# Appendix: The branch-point energy from the real-space Green function

## A.1 Statement and conventions

Tersoff's construction of the Schottky barrier reads the neutrality level of a semiconductor from its bulk Green function. This appendix derives the one-dimensional form of that result and solves a chain with two orbitals per cell, whose branch point has a closed form.

The wave number $k$ is measured in units of the inverse cell length, so $-\pi<k\le\pi$, and $R$ is an integer number of cells. With $N\to\infty$ cells, the Green function traced over the orbitals of a cell is

$$G(R,E)=\frac1N\sum_{n,k}\frac{e^{ikR}}{E-E_{nk}}=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ikR}\sum_n\frac{1}{E-E_{nk}} .$$

The energy $E$ lies inside the gap between the valence edge $E_v$ and the conduction edge $E_c=E_v+E_g$. The decay constant $\kappa(E)>0$ is dimensionless, and an evanescent amplitude falls by $e^{-\kappa}$ per cell.

## A.2 The general one-dimensional result

Let the Bloch Hamiltonian $H(k)$ be a finite matrix whose secular determinant contains $k$ through a single cosine,

$$D(E,k)=\det[E-H(k)]=F(E)\,[\mu(E)-\cos k],$$

with $F\neq0$ in the gap and at its edges. Since $D=\prod_n(E-E_{nk})$, its logarithmic derivative is the required band sum:

$$\sum_n\frac1{E-E_{nk}}=\frac{F'}{F}+\frac{\mu'}{\mu-\cos k}.$$

No real $k$ solves $\mu=\cos k$ in the gap, so $\mu=s\cosh\kappa$ with $s=\pm1$. For $s=+1$, summing a geometric series gives

$$\frac{1}{\cosh\kappa-\cos k}=\frac1{\sinh\kappa}\Big[1+2\sum_{R\ge1}e^{-\kappa R}\cos kR\Big].$$

The case $s=-1$ follows from the shift $k\to k+\pi$ and a change of overall sign. Both cases are contained in

$$\int_{-\pi}^{\pi}\frac{dk}{2\pi}\frac{e^{ikR}}{\mu-\cos k}=s^{R+1}\frac{e^{-\kappa|R|}}{\sinh\kappa}.$$

Because $\mu'=s\,\kappa'\sinh\kappa$, the factor $\sinh\kappa$ cancels, and

$$\boxed{\,G(R,E)=s^{R}\,\frac{d\kappa}{dE}\,e^{-\kappa|R|}\qquad(R\neq0)\,}$$

The term $F'/F$ does not depend on $k$, so it contributes to $R=0$ alone.

At both gap edges $\kappa=0$, and between them $\kappa$ is positive. It therefore has a maximum, where $d\kappa/dE=0$. If this is the one stationary point in the gap, $G(R,E)$ changes sign there, at the same energy for every $R\neq0$. This energy is the branch point $E_B$.

## A.3 A chain with two orbitals per cell

Each cell carries an even orbital $s$ and an odd orbital $p$. Energies are measured from $E_v=0$. In the basis $(s,p)$,

$$H(k)=\begin{pmatrix}E_g+\tfrac12W_c(1-\cos k)&\tfrac i2\sqrt{W_cW_v}\,\sin k\\[2pt]-\tfrac i2\sqrt{W_cW_v}\,\sin k&-\tfrac12W_v(1-\cos k)\end{pmatrix},$$

with $E_g,W_c,W_v>0$. The hopping amplitudes between neighbouring cells are $-W_c/4$ for $s$–$s$, $W_v/4$ for $p$–$p$ and $\pm\sqrt{W_cW_v}/4$ for $s$–$p$. This choice of the mixed amplitude cancels the $\cos^2k$ terms of the determinant and leaves

$$D=E(E-E_g)-(1-\cos k)\,B(E),$$

$$B(E)=\tfrac12\big[W_v(E_g+W_c-E)+W_cE\big].$$

Thus $F=-B$, and $B>0$ throughout the gap and at its edges. At $k=0$ the levels are $0$ and $E_g$; at $k=\pi$ they are $-W_v$ and $E_g+W_c$. Since $D$ is linear in $\cos k$ and $B$ has no zero in either band, each band runs monotonically between its two end values. The parameters $W_v$ and $W_c$ are therefore the widths of the valence and conduction bands. The valence edge is pure $p$ and the conduction edge pure $s$, because the mixing vanishes at $k=0$.

Setting $D=0$ with $k=i\kappa$ gives the evanescent dispersion

$$\cosh\kappa=1+\frac{E(E_g-E)}{B(E)},$$

or equivalently

$$\tanh^2\frac\kappa2=\frac{E\,(E_g-E)}{(E+W_v)(E_g+W_c-E)} .$$

The model has $s=+1$, since $\mu=\cosh\kappa$ is positive.

## A.4 The branch point in closed form

The logarithmic derivative of the last equation is

$$\frac{d\kappa}{dE}=\frac{\sinh\kappa}{2}\left[\frac{W_v}{E(E+W_v)}-\frac{W_c}{(E_g-E)(E_g+W_c-E)}\right].$$

The first term in the bracket contains the valence-band edges and falls with $E$. The second contains the conduction-band edges and rises with $E$. They cross once, so the gap contains one branch point. Equating them gives

$$(W_c-W_v)E^2+2W_v(E_g+W_c)E-W_vE_g(E_g+W_c)=0,$$

whose root in the gap is

$$\boxed{\,E_B-E_v=\frac{E_g}{1+\rho},\qquad \rho=\sqrt{\frac{W_c\,(E_g+W_v)}{W_v\,(E_g+W_c)}}\,}$$

This form also covers $W_c=W_v$, for which $\rho=1$ and $E_B$ is at midgap. For $W_c>W_v$ one has $\rho>1$, and the branch point moves toward the valence band.

The ratio $\rho$ has a direct meaning. Near the two edges,

$$\kappa^2\to\frac{4E_g\,E}{W_v(E_g+W_c)},\qquad \kappa^2\to\frac{4E_g\,(E_g-E)}{W_c(E_g+W_v)} .$$

The coefficients of $E$ and $E_g-E$ are proportional to the edge masses $m_v$ and $m_c$, defined as positive, with the same factor for both. Their ratio is $m_v/m_c=\rho^2$, hence

$$E_B-E_v=\frac{E_g}{1+\sqrt{m_v/m_c}} .$$

In this model a valence edge heavier than the conduction edge puts $E_B$ below midgap. The largest decay constant follows from inserting $E_B$:

$$\tanh\frac{\kappa_B}{2}=\frac{E_g}{\sqrt{(E_g+W_c)(E_g+W_v)}+\sqrt{W_cW_v}} .$$

## A.5 Balance of valence and conduction weight

At $k=i\kappa$ the Hamiltonian becomes the real matrix

$$H(i\kappa)=\begin{pmatrix}a&-w\\ w&b\end{pmatrix},$$

with

$$a=E_g-\tfrac12W_c(\cosh\kappa-1),\quad b=\tfrac12W_v(\cosh\kappa-1),\quad w=\tfrac12\sqrt{W_cW_v}\,\sinh\kappa .$$

Let its eigenvector be $(x,y)$. The two rows give $(a-E)x=wy$ and $wx=(E-b)y$, so that $x^2/y^2=(E-b)/(a-E)$. The normalized orbital weights are

$$w_p=\frac{a-E}{a-b},\qquad w_s=\frac{E-b}{a-b}.$$

Here $w_p$ measures valence character and $w_s$ conduction character, as fixed by the orbitals at the two edges. Differentiating $D(E,i\kappa)=0$ along the dispersion gives

$$\frac{d\kappa}{dE}=\frac{(a-b)\,(w_p-w_s)}{B\,\sinh\kappa}.$$

The prefactor of $w_p-w_s$ is positive in the gap. The sign of $G(R,E)$ for $R\neq0$ is therefore the sign of $w_p-w_s$: positive where valence weight prevails, negative where conduction weight prevails, and zero where $w_p=w_s=\tfrac12$.

The eigenvalues of $H(i\kappa)$ are

$$E=\frac{a+b}{2}\pm\sqrt{\frac{(a-b)^2}{4}-w^2}.$$

For $0<\kappa<\kappa_B$ these are two energies in the gap. They merge at $\kappa_B$, where the square root vanishes. The energy as a function of complex $k$ has a branch point there, at $E_B=(a+b)/2$.

## A.6 Numbers for a gap equal to that of germanium

The gap is set to the compiled fundamental gap of Ge at 300 K, $E_g=$ 0.66 eV (Wing 2021). The band widths are assumed parameters of the chain, $W_c=$ 4 eV and $W_v=$ 0.1 eV, chosen to place $E_B$ close to the valence band. The energies below are results of this model, not properties of germanium.

The widths give $\rho^2=m_v/m_c=$ 6.52 and

$$E_B-E_v=\frac{E_g}{1+\rho}$$

equal to 0.186 eV, which is less than one third of the gap. The decay constant at the branch point is $\kappa_B=$ 0.538, so the amplitude falls by the factor $e$ over 1.86 cells.

The balance can also be followed band by band. Let $G_v$ and $G_c$ be the contributions of the valence and conduction bands to $G(1,E)$, obtained by integrating over real $k$. The last three columns are in eV$^{-1}$.

| $E-E_v$ | value (eV) | $\kappa$ | $w_p$ | $G_v$ | $G_c$ | $G(1,E)$ |
|---|---|---|---|---|---|---|
| $E_B/2$ | 0.0928 | 0.499 | 0.783 | 0.929 | −0.291 | 0.638 |
| $E_B$ | 0.186 | 0.538 | 1/2 | 0.341 | −0.341 | 0 |
| $E_g/2$ | 0.330 | 0.493 | 0.201 | 0.133 | −0.461 | −0.328 |

The sum is positive below $E_B$ and negative at midgap. For $R=2$ the valence contribution at $E_B$ is 0.176 eV$^{-1}$, and the conduction contribution is its negative. The balance thus occurs at the same energy although the individual contributions have changed.

The Green function $G(R,E)$ is plotted against energy in the gap for $R=1$, 2 and 3, with $E_g=$ 0.66 eV, $W_c=$ 4 eV and $W_v=$ 0.1 eV held fixed. The three curves differ in magnitude, but all pass from positive to negative values at the same energy $E_B$.

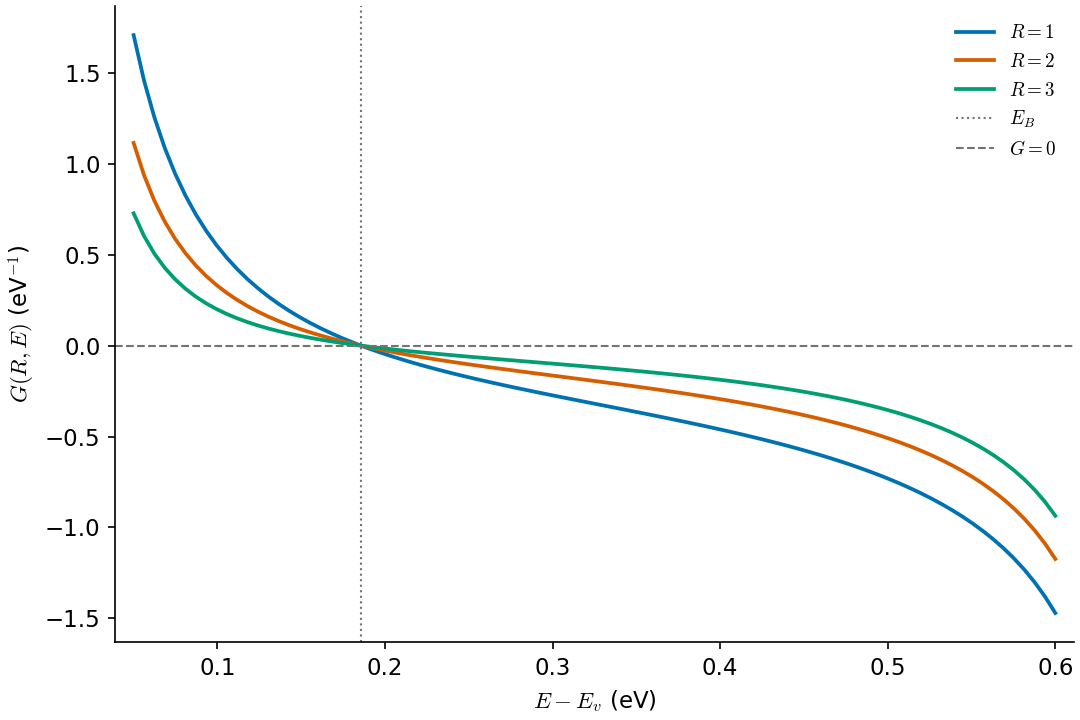

For $R=0$ the extra term of Section A.2 survives:

$$G(0,E_B)=\frac{B'(E_B)}{B(E_B)}=\frac{W_c-W_v}{2B(E_B)},$$

which equals 3.28 eV$^{-1}$. In this chain the trace within one cell does not vanish at the branch point unless the two bands have equal widths.

## A.7 Barrier heights and comparison with the general statement

Tersoff's identification takes $E_B$ as the neutrality level and places the Fermi level of the metal contact there. With this premise the barriers for holes and electrons are

$$q\phi_{Bp}=E_B-E_v,\qquad q\phi_{Bn}=E_c-E_B=E_g-q\phi_{Bp}.$$

The model gives $q\phi_{Bp}=$ 0.186 eV and $q\phi_{Bn}=$ 0.474 eV. Equal band widths with the same gap would give 0.330 eV for both.

The chain reproduces each part of the general statement. For $R\neq0$ its Green function is $(d\kappa/dE)\,e^{-\kappa|R|}$, its zero is the maximum of $\kappa$, and valence and conduction weights are equal at that energy. What the model adds is the position of the zero: the gap and the ratio of the edge masses fix it.

The general formula also extends beyond finite matrices. For a particle in a bounded periodic potential in one dimension, half the trace of the one-cell transfer matrix takes the role of $\mu(E)$. This function is entire of order $1/2$, so Hadamard's factorization theorem gives

$$\sum_n\frac1{E-E_{nk}}=\frac{\mu'}{\mu-\cos k}.$$

Here $F$ is constant, and $G(R,E)=s^R(d\kappa/dE)e^{-\kappa|R|}$ holds for $R=0$ as well. The two-orbital chain differs from this case in the on-site term $B'/B$, while the condition $d\kappa/dE=0$ for the branch point is the same.